Tetragonal shear constant of Tersoff diamond: the zero-pressure assumption

For a Tersoff potential in the diamond lattice at zero pressure, C₁₁ − C₁₂ equals

  G = (256/9) V_A(d) |b′(ζ₀)| g″(−1/3)/a³.   (1)

Here a is the cubic lattice parameter, d the bond length, V_A the attractive pair function, b the bond order and g the angular function, differentiated with respect to cos θ. This page derives (1) with the pressure P left free. The stiffness against tetragonal shear then becomes G − 2P, with G evaluated in the compressed lattice. Both changes are of first order in P, and they have opposite signs.

1. Model and premises

The total energy is

  E_tot = (1/2) Σ_i Σ_(j≠i) f_C(r_ij) [V_R(r_ij) − b(ζ_ij) V_A(r_ij)],

  ζ_ij = Σ_(k≠i,j) f_C(r_ik) g(cos θ_jik) φ(r_ij − r_ik),

with V_R(r) = A exp(−λr) and V_A(r) = B exp(−μr), where A and B are positive and λ > μ > 0. The angle θ_jik lies at atom i between the bonds to j and k. The cutoff f_C is 1 below a radius R₁ and 0 above a radius R₂. The functions b, g and φ are smooth, with φ(0) = 1, b′ < 0 and g″(−1/3) > 0.

We keep the following premises throughout.

• The lattice is static and the strain is homogeneous.
• The four first neighbours, at d = √3 a/4, lie inside R₁. The second neighbours, at √(8/3) d, lie outside R₂.
• The shear is small, so the energy is expanded to second order in it.

The reference state is the cubic crystal at pressure P, with volume Ω = a³/8 per atom. Pressure is positive in compression and stress is positive in tension. The assumption under study is P = 0.

2. Geometry of the sheared cell

Stretch the three cube axes by factors s₁, s₂, s₃. The bonds leaving an atom of one sublattice become a/4 times

  (s₁, s₂, s₃), (s₁, −s₂, −s₃), (−s₁, s₂, −s₃), (−s₁, −s₂, s₃),

and those of the other sublattice are their negatives. Each atom still lies on three perpendicular twofold axes. The force on it must be unchanged by all three rotations and therefore vanishes, so the strain drives no relative shift of the sublattices.

With S = s₁² + s₂² + s₃², all four bonds have the length

  r = d √(S/3),

so the factor φ equals 1. Each bond makes three angles with the other bonds of its atom. The scalar products give their cosines as

  cₙ = 2wₙ − 1, with wₙ = sₙ²/S and n = 1, 2, 3.

Since the wₙ add up to 1,

  c₁ + c₂ + c₃ = −1   (2)

for any three stretches. All bonds share one value ζ = g(c₁) + g(c₂) + g(c₃). With two bonds per atom, the energy per atom is

  E(r, ζ) = 2 [V_R(r) − b(ζ) V_A(r)].   (3)

We write E_r and E_ζ for its partial derivatives. In the cubic crystal each cosine is −1/3, so ζ₀ = 3g(−1/3) at every lattice parameter. Uniform compression thus changes r at fixed ζ. Because Ω is proportional to d³, the two derivatives in the reference state are

  d E_r = −3PΩ,  E_ζ = 2 V_A(d) |b′(ζ₀)|.   (4)

3. Where the assumption enters

Describe the shear by three small numbers eₙ with e₁ + e₂ + e₃ = 0, and put Q = e₁² + e₂² + e₃². A tetragonal shear is (e, e, −2e) and an orthorhombic one is (e, −e, 0). To first order sₙ = 1 + eₙ. An energy of second order also depends on the second-order part of sₙ, which we label by a number m:

  sₙ² = 1 + 2eₙ + m eₙ² + …

Three choices of strain path are covered by this form.

• m = 0: sₙ = √(1 + 2eₙ), so that eₙ is the Lagrangian strain.
• m = 1: sₙ = 1 + eₙ, so that eₙ is the linear strain.
• m = 2: sₙ = exp(eₙ), so that eₙ is the logarithmic strain.

Take the angles first. The cosines change by δcₙ = (4/3)eₙ to first order, for any m. In the expansion

  ζ − ζ₀ = g′ Σ δcₙ + (1/2) g″ Σ δcₙ² + …

the first sum vanishes by (2), including its second-order part. The slope of g drops out and leaves

  ζ − ζ₀ = (8/9) g″ Q.   (5)

This step has made no use of the pressure.

Now take the lengths. To second order S = 3 + mQ. The volume follows from ln(s₁s₂s₃) = (1/2) Σ ln sₙ². The bond length and the volume per atom therefore change by

  Δr = m d Q/6,  ΔΩ = (m − 2) Ω Q/2.   (6)

Both ζ − ζ₀ and Δr are already of second order, so the energy change to this order is E_ζ (ζ − ζ₀) + E_r Δr. Inserting (4), (5) and (6) gives

  ΔE/Ω = (1/2) (G − mP) Q,   (7)

where G = (16/9) E_ζ g″/Ω. With Ω = a³/8 this G is the expression in (1).

The elastic energy density of an unstressed cubic crystal under a traceless diagonal strain is (1/2)(C₁₁ − C₁₂)Q. Comparing it with (7) at P = 0 proves the result stated at the top.

The assumption enters through the term E_r Δr. The four bonds stay equal to one another under shear, but for m ≠ 0 their common length changes. At P = 0 the energy is stationary in that length and the change costs nothing at second order. At any other pressure it contributes, and the three paths give the three different curvatures G, G − P and G − 2P.

4. The stiffness under pressure

A crystal held at pressure P does the work PΔΩ on its surroundings when its volume changes. The cost of the shear is then the change of the enthalpy H = E + PΩ per atom. Adding PΔΩ from (6) to (7) cancels m:

  ΔH/Ω = (1/2) D Q,  D = G − 2P.   (8)

We take D as the meaning of C₁₁ − C₁₂ under pressure. The cubic crystal is stable against small shears of this kind when G > 2P.

The path m = 2 conserves volume and gives D directly from the energy. Along it the bonds lengthen by dQ/3. For P > 0 they are under compression, so lengthening them releases energy, which accounts for the negative sign. The path m = 0 keeps the bond length fixed, so (1) remains the curvature with respect to Lagrangian strain at any pressure allowed by the premises.

A second route shows that D is also the ratio of stress to strain. The normal stress along axis n is the work per unit current volume and per unit logarithmic stretch,

  σₙ = (sₙ/Ω′) ∂E/∂sₙ, with Ω′ = Ω s₁s₂s₃.

The geometry of section 2 gives sₙ ∂r/∂sₙ = r wₙ and sₙ ∂cₗ/∂sₙ = 4wₗ(δₙₗ − wₙ), where δₙₗ is the Kronecker symbol. The chain rule then yields

  σₙ = (wₙ/Ω′) [r E_r + 4E_ζ (g′(cₙ) − Σₗ wₗ g′(cₗ))].

To first order in a traceless shear, r, ζ and Ω′ keep their reference values and wₙ = (1 + 2eₙ)/3. The difference in the inner bracket becomes (4/3)g″eₙ. Hence

  σₙ = −P(1 + 2eₙ) + G eₙ = −P + D eₙ,

in agreement with (8). The term −2Peₙ comes from the factor wₙ: the loaded bonds turn towards the stretched axis and deliver more of their force along it.

5. The first correction in P

Pressure also changes G through V_A(d) and a³. Let d₀, Ω₀ and G₀ be the values at zero pressure, and define

  x = d/d₀,  p = λd₀,  q = μd₀.

The factors b′(ζ₀) and g″(−1/3) do not depend on x, so

  G(x) = G₀ exp[q(1 − x)]/x³.   (9)

To relate x to P, use the equilibrium condition λV_R(d₀) = μb₀V_A(d₀), where b₀ = b(ζ₀). It turns (3) into

  E(x) = 2b₀V_A(d₀) [(q/p) exp(p(1 − x)) − exp(q(1 − x))].

The pressure is −dE/dΩ with Ω = Ω₀x³, which gives

  P(x) = 3K₀ [exp(p(1 − x)) − exp(q(1 − x))]/[(p − q)x²],   (10)

  K₀ = 2q(p − q) b₀V_A(d₀)/(9Ω₀).   (11)

Here K₀ is the bulk modulus at zero pressure, the value of −(x/3) dP/dx at x = 1. Equations (8) to (10) give D as a function of P with x as the parameter.

For a small compression u = 1 − x they reduce to P = 3K₀u and G = G₀[1 + (q + 3)u]. In the last bracket, q comes from the growth of the attraction and 3 from the larger number of bonds per volume. Eliminating u gives the first correction to the zero-pressure result:

  D = G₀ + D′P + O(P²),  D′ = (q + 3)G₀/(3K₀) − 2.   (12)

At given G₀ and K₀, the slope D′ depends on the potential through the single number q = μd₀. In terms of the zero-pressure constants, G₀ = C₁₁ − C₁₂ and K₀ = (C₁₁ + 2C₁₂)/3, so

  D′ = [q(C₁₁ − C₁₂) + C₁₁ − 7C₁₂]/(C₁₁ + 2C₁₂).   (13)

A potential of this form with C₁₁ > 7C₁₂ therefore stiffens under a small compression for every positive μ.

6. Size of the correction for diamond

We calibrate the static model to the compiled values for diamond at 300 K, C₁₁ = 1079 GPa and C₁₂ = 124 GPa (Ioffe Institute). They give G₀ = 955 GPa and K₀ = 442 GPa, and they satisfy C₁₁ > 7C₁₂.

The remaining parameters are assumed: d₀ = 1.55 Å, λ = 3.5 Å⁻¹, μ = 2.2 Å⁻¹, R₁ = 1.8 Å and R₂ = 2.1 Å. The numbers below rest on them and belong to this model of diamond.

The assumed values give p = 5.42 and q = 3.41. Equation (11) then fixes b₀V_A(d₀) = 10.4 eV, and the equilibrium condition fixes V_R(d₀) = 6.52 eV. Dividing (1) by (11) fixes the angular combination,

  |b′|g″/b₀ = q(p − q)G₀/(16K₀) = 0.927.

No further detail of b or g is needed for D.

In (12) the growth of G contributes 4.61 to the slope and the stress term contributes −2, so

  D′ = 2.61.

The stress term cancels 43 % of the growth of G. To first order, the zero-pressure value is off by 1 % at a pressure of 3.7 GPa. By (13), a change of one unit in the assumed q would change D′ by 0.72.

In the table, x solves (10) at the stated pressure, G comes from (9) and D from (8). The column "linear" is (12), and the last column is (D − G₀)/G₀. Pressures and stiffnesses are in GPa.

  P      x        G        D        linear    change
  1      0.9993   959.6    957.6    957.6     0.27 %
  10     0.9928   1000.2   980.2    981.1     2.63 %
  50     0.9691   1165.7   1065.7   1085.7    11.6 %
  100    0.9467   1350.2   1150.2   1216.3    20.4 %

The linear term D′P exceeds the full change D − G₀ by 3.9 % at 10 GPa and by 34 % at 100 GPa.

The neighbour premise holds in every row. The bonds are shorter than R₁, and the second neighbours reach R₂ at x = 0.830, where (10) gives 700 GPa. That pressure is the upper end of the range in which (8) to (10) describe this model.

Eliminating x between (9) and (10) turns the three curvatures G − mP of (7) into functions of pressure, plotted here up to 100 GPa with G₀ = 955 GPa, K₀ = 442 GPa, p = 5.42 and q = 3.41 held fixed. They meet at G₀ for P = 0 and then separate in steps of P, with the stiffness D = G − 2P rising the least. The linear result (12) is tangent to D at zero pressure and lies increasingly above it under compression.

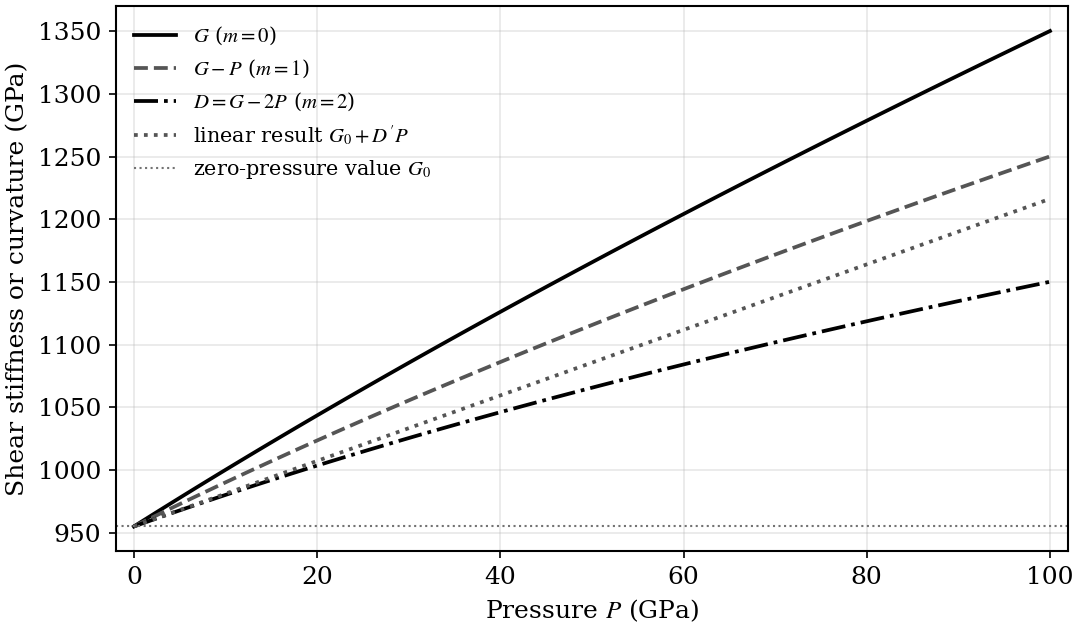

7. A cell at the wrong lattice parameter

The same correction applies when a cell is built with a lattice parameter other than the potential's own equilibrium value. Take a cell that is 1 % too small in each direction. By (10) it is under a pressure of 14.2 GPa. The energy curvatures (7) along the three strain paths are then

  Lagrangian strain (m = 0):  1018 GPa,
  linear strain (m = 1):  1004 GPa,
  logarithmic strain (m = 2):  990 GPa.

The last of these is the stiffness D of the compressed cell. It lies 3.7 % above G₀, while (1) evaluated in that cell lies 6.6 % above G₀. Successive entries differ by P, so the curvatures along any two of the paths determine the pressure of the cell. All three coincide with G₀ = 955 GPa once the lattice parameter is relaxed to P = 0.